How does the chance of an overlapping impact respond when I change one condition of a reactive molecular dynamics run? I start from trimethylaluminium (TMA) at p = 10 Pa and T = 500 K above an alumina cell of area A = 10 nm², with the gas taken as monomers of mass m = 72.09 amu. One molecule has just formed a surface complex, and I call it an overlap if another molecule strikes the cell before that complex has reacted. I want the sign and size of the response to pressure, cell area, temperature, barrier, molecular mass and two changes of mechanism. Each change starts from the same baseline.

Premises and baseline

The gas is ideal, Maxwellian and at the temperature of the surface. Impacts form a Poisson process, uniform over the cell and independent of the state of the surface. Every impact counts, whether or not the molecule sticks. The undisturbed complex reacts in one first-order step with rate constant k = ν exp(−E/(k_B T)), where k_B is the Boltzmann constant. I assume ν = 10¹³ s⁻¹ and E = 0.40 eV, both independent of temperature and pressure. These values define a model complex, so the probabilities below are the model's and are not properties of TMA on alumina.

The number density is p/(k_B T). The velocity component v towards the surface has the distribution √(m/(2π k_B T)) exp(−mv²/(2k_B T)). Weighting it with v and integrating over v > 0 gives √(k_B T/(2πm)). Multiplying by density and area, I get the impact rate

r = pA/√(2π m k_B T).   (1)

I start the clock when the complex forms. A Poisson process has no memory, so the next impact falls between t and t + dt with probability r exp(−rt) dt. The complex survives until then with probability exp(−kt). The overlap probability is therefore

P = ∫₀^∞ r exp[−(r + k)t] dt = r/(r + k) = x/(1 + x),   (2)

with x = r/k. The complex is undisturbed up to the first impact, so (2) needs no premise about what that impact does. The quantity x = P/(1 − P) is the odds of an overlap, and it factorises:

x = pA exp(E/(k_B T))/(ν √(2π m k_B T)).   (3)

From here on, unprimed symbols stand for the baseline and primed ones for the changed run. If a change multiplies the odds by g, then P′ = gx/(1 + gx), or

P′/P = g/[1 + (g − 1)P].   (4)

The inverse ratio P/P′ = (1 − P)/g + P is a weighted mean of 1/g and 1. Hence P moves in the direction of g, by a factor between 1 and g, and P′/P ≈ g when both x and gx are much less than 1. To predict a response I need to find g.

At the baseline r = 1.39 × 10⁶ s⁻¹ and k = 9.29 × 10⁸ s⁻¹. The mean gap between impacts is 721 ns and the mean lifetime of the complex is 1.08 ns. This gives x = 0.00149, much less than 1, and P = 0.149 %.

1. I raise the pressure by a factor c

This is the flux compression that shortens a run. It cuts the wait for an impact and leaves the lifetime of the complex alone, so P must rise, with g = c. I expect P to grow nearly in proportion to c while cx ≪ 1, to pass 1/2 at c = 1/x, and then to saturate towards 1.

Equations (1) and (2) give:

c = 10: gap 72.1 ns, P′ = 1.47 %, P′/P = 9.87
c = 100: gap 7.21 ns, P′ = 13.0 %, P′/P = 87.1
c = 1000: gap 0.721 ns, P′ = 59.9 %, P′/P = 402

The first row is nearly proportional, and the last lies beyond the halfway point c = 670. To turn this into a limit I set a tolerance ε on the overlap probability. The demand P′ ≤ ε is equivalent to

r′/k = cx ≤ ε/(1 − ε).   (5)

For small ε this is the condition r′ ≪ k. With ε = 5 % I may compress by at most c = 35.2, which is a pressure of 352 Pa. By (5) the mean gap must be at least (1 − ε)/(εk) = 20.4 ns, a bound that contains neither p nor A nor m. With an assumed time step of 0.25 fs, compression up to the limit lowers the cost from 2.88 × 10⁹ to 8.18 × 10⁷ steps per impact.

Suppose I go past the limit, discard every overlapped complex and average the reaction times of the rest. Long-lived complexes are the likelier to be discarded, so I expect too high a rate constant. An undisturbed reaction occurs at time t with probability density k exp[−(r′ + k)t]. After normalisation this is an exponential distribution of mean 1/(r′ + k), whose inverse is the apparent rate constant

k_app = k + r′ = k(1 + cx).

At c = 1000 it is too high by a factor of 2.49. I can remove the bias by dividing the number of undisturbed reactions by the undisturbed time of all complexes, including the discarded ones. Per complex these two quantities have the means k/(r′ + k) and 1/(r′ + k), so their ratio tends to k in a large sample. The rate constant is thus recoverable beyond the limit, although the fraction of complexes that finish undisturbed has fallen to 1/(1 + cx).

2. I double the cell area

Twice the area collects twice the impacts, so g = 2 and I expect P nearly to double. The flux per unit area is unchanged, however, so I expect no change in the chance of a hit close to the complex.

Equation (2) gives P′ = 0.298 %, which is 2.00 times the baseline. For the second expectation I add a premise about what an impact does. An impact within a patch of area a ≤ A around the complex diverts it to a different product, and an impact elsewhere has no effect. The impacts on the patch form a Poisson process of rate ra/A. Repeating the integral in (2) with this rate, I find the diverted fraction

D = (a/A)x/[1 + (a/A)x].   (6)

Since x is proportional to A, the cell area cancels from D. With an assumed a = 1 nm², D = 0.0149 % in both cells. Pressure does not cancel: at c = 1000 the diverted fraction is 13.0 %.

I call a run kinetically faithful when its diverted fraction is at most ε. Because D ≤ P, condition (5) is sufficient for every a ≤ A, and it is also necessary when a = A. For a smaller patch the pressure limit is higher by the factor A/a, which gives 3520 Pa for the assumed patch.

3. I raise the temperature by 50 K

At fixed pressure the density falls as 1/T while the mean speed grows as √T, so r falls as 1/√T. The reaction also becomes faster. Both effects lower the odds, and (3) gives the slope

d ln x/d ln T = −[1/2 + E/(k_B T)].

With E/(k_B T) = 9.28, the barrier term dominates. Extrapolating ln x linearly over the step ΔT, I expect g ≈ exp{−[1/2 + E/(k_B T)]ΔT/T} = 0.376.

The full factor from (3), at T′ = 550 K, is

g = √(T/T′) exp[−(E/k_B)(1/T − 1/T′)] = 0.410.

Then P′ = 0.0612 %, and the pressure limit from (5) rises to 860 Pa. My estimate overstates the fall because the magnitude of d ln x/dT decreases as T rises.

If I hold the number density fixed instead, p grows in proportion to T and r grows as √T. The slope becomes 1/2 − E/(k_B T), so heating lowers the odds as long as E > k_B T/2. The model meets this condition, and the same step gives g = 0.451 and P′ = 0.0673 %.

4. I raise the barrier by 0.10 eV

The gas is unchanged and the complex lives longer, so P rises, with g = exp(ΔE/(k_B T)). Each increment of k_B T ln 10 = 0.0992 eV multiplies the odds by 10. I therefore expect this step to act about like a tenfold compression, with no shortening of the gap between impacts.

The calculation gives g = 10.2 and P′ = 1.50 %. The allowed compression shrinks from 35.2 to 3.46. Setting c = 1 in (5) and solving for the barrier, I find that the margin is used up at

E* = k_B T ln[εν/((1 − ε)r)] = 0.553 eV.

Above E* the uncompressed gas already exceeds the overlap tolerance, and no compression can meet it. If a run contains several kinds of complex and each must satisfy (5), the one with the smallest k sets the limit.

5. I double the molecular mass

I let the molecules of the model gas pair up, and I keep k fixed to isolate the effect of the gas. At the same pressure and temperature the number density is unchanged and the molecules are slower by a factor √2. I expect P to fall, with g = 1/√2. If I keep the mass density fixed instead, pairing also halves the number density and the pressure, so that g = 1/(2√2).

At fixed pressure (1) and (2) give P′ = 0.105 %, or 0.707 times the baseline. At fixed mass density they give P′ = 0.0528 %, or 0.354 times the baseline. Both ratios are close to g, as (4) requires for small odds. The gap between impacts lengthens by 1/g, so in both cases pairing acts on P and on the cost per impact like a reduction of pressure.

6. I let the complex desorb

I add an independent first-order desorption channel with an assumed rate constant k_d = 3 × 10⁹ s⁻¹. An overlap now means an impact before the complex has disappeared by either route. A second exit shortens the lifetime, so I expect P to fall, with g = k/(k + k_d).

The survival probability becomes exp[−(k + k_d)t], and the integral in (2) gives

P′ = r/(r + k + k_d) = 0.0353 %,

in agreement with (4) for g = 0.237. The pressure limit rises to 1490 Pa.

Does the higher limit buy more reactions per unit of simulated time? Let each impact form a complex with a fixed probability s, and let the impact rate r′ be adjustable. A complex reacts before it desorbs or is overlapped with probability k/(r′ + k + k_d). Undisturbed reactions then occur at the mean rate

s r′k/(r′ + k + k_d) = s k P′.   (7)

At the tolerance this equals skε, whatever the value of k_d. The extra compression that desorption permits is offset by the complexes that it removes.

7. I split the reaction into steps

I replace the single step by n irreversible first-order steps in sequence, each with rate constant nk. The mean lifetime stays 1/k, while its variance falls from 1/k² to 1/(nk²). A complex of lifetime τ is overlapped with probability 1 − exp(−rτ). The leading term rτ averages to x for every n, so I expect no change at first order in x. The function is concave in τ, so I expect the narrower distribution to raise P at second order.

Each step finishes before the next impact with probability nk/(nk + r). Since the arrivals have no memory, the n probabilities multiply:

Pₙ = 1 − (1 + x/n)⁻ⁿ.   (8)

For n > 1 the binomial theorem gives (1 + x/n)ⁿ > 1 + x, so Pₙ > P, which confirms the sign. The expansion Pₙ = x − (1 + 1/n)x²/2 + O(x³) gives a relative rise of (1 − 1/n)x/2 to leading order. For an assumed n = 4 this is 0.05600 %, against 0.05593 % from (8). At c = 1000, where cx exceeds 1, the same change raises the overlap probability from 59.9 % to 71.9 %.

Concavity also gives a bound for any lifetime distribution that is independent of the arrivals and has a finite mean ⟨τ⟩. By Jensen's inequality,

P′ ≤ 1 − exp(−cr⟨τ⟩).

Equation (8), with cx in place of x, approaches this bound as n → ∞. The tolerance is therefore met whenever c ≤ −ln(1 − ε)/(r⟨τ⟩). For ⟨τ⟩ = 1/k this allows c = 34.3, compared with 35.2 for the single step. At the model's mean lifetime, a pressure of up to 343 Pa keeps the overlap probability within 5 % whatever the shape of the lifetime distribution.

The curves of P′ against the compression c all rise nearly in proportion to c before they bend towards saturation, here for the baseline model (p = 10 Pa at c = 1, T = 500 K, E = 0.40 eV) and for four separate changes. Raising the barrier by 0.10 eV, heating by 50 K at fixed pressure or adding desorption with k_d = 3 × 10⁹ s⁻¹ slides the baseline curve along the logarithmic c axis by a factor 1/g, so that it crosses the tolerance of 5 % at c = 3.46, 86.0 or 149 instead of 35.2. Splitting the reaction into n = 4 steps hardly moves the crossing and lifts the curve noticeably only where cx is of order 1.

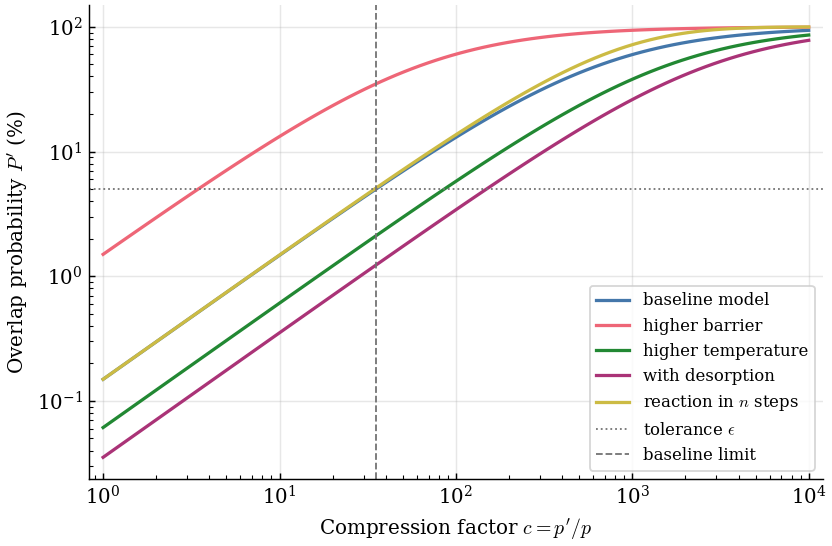

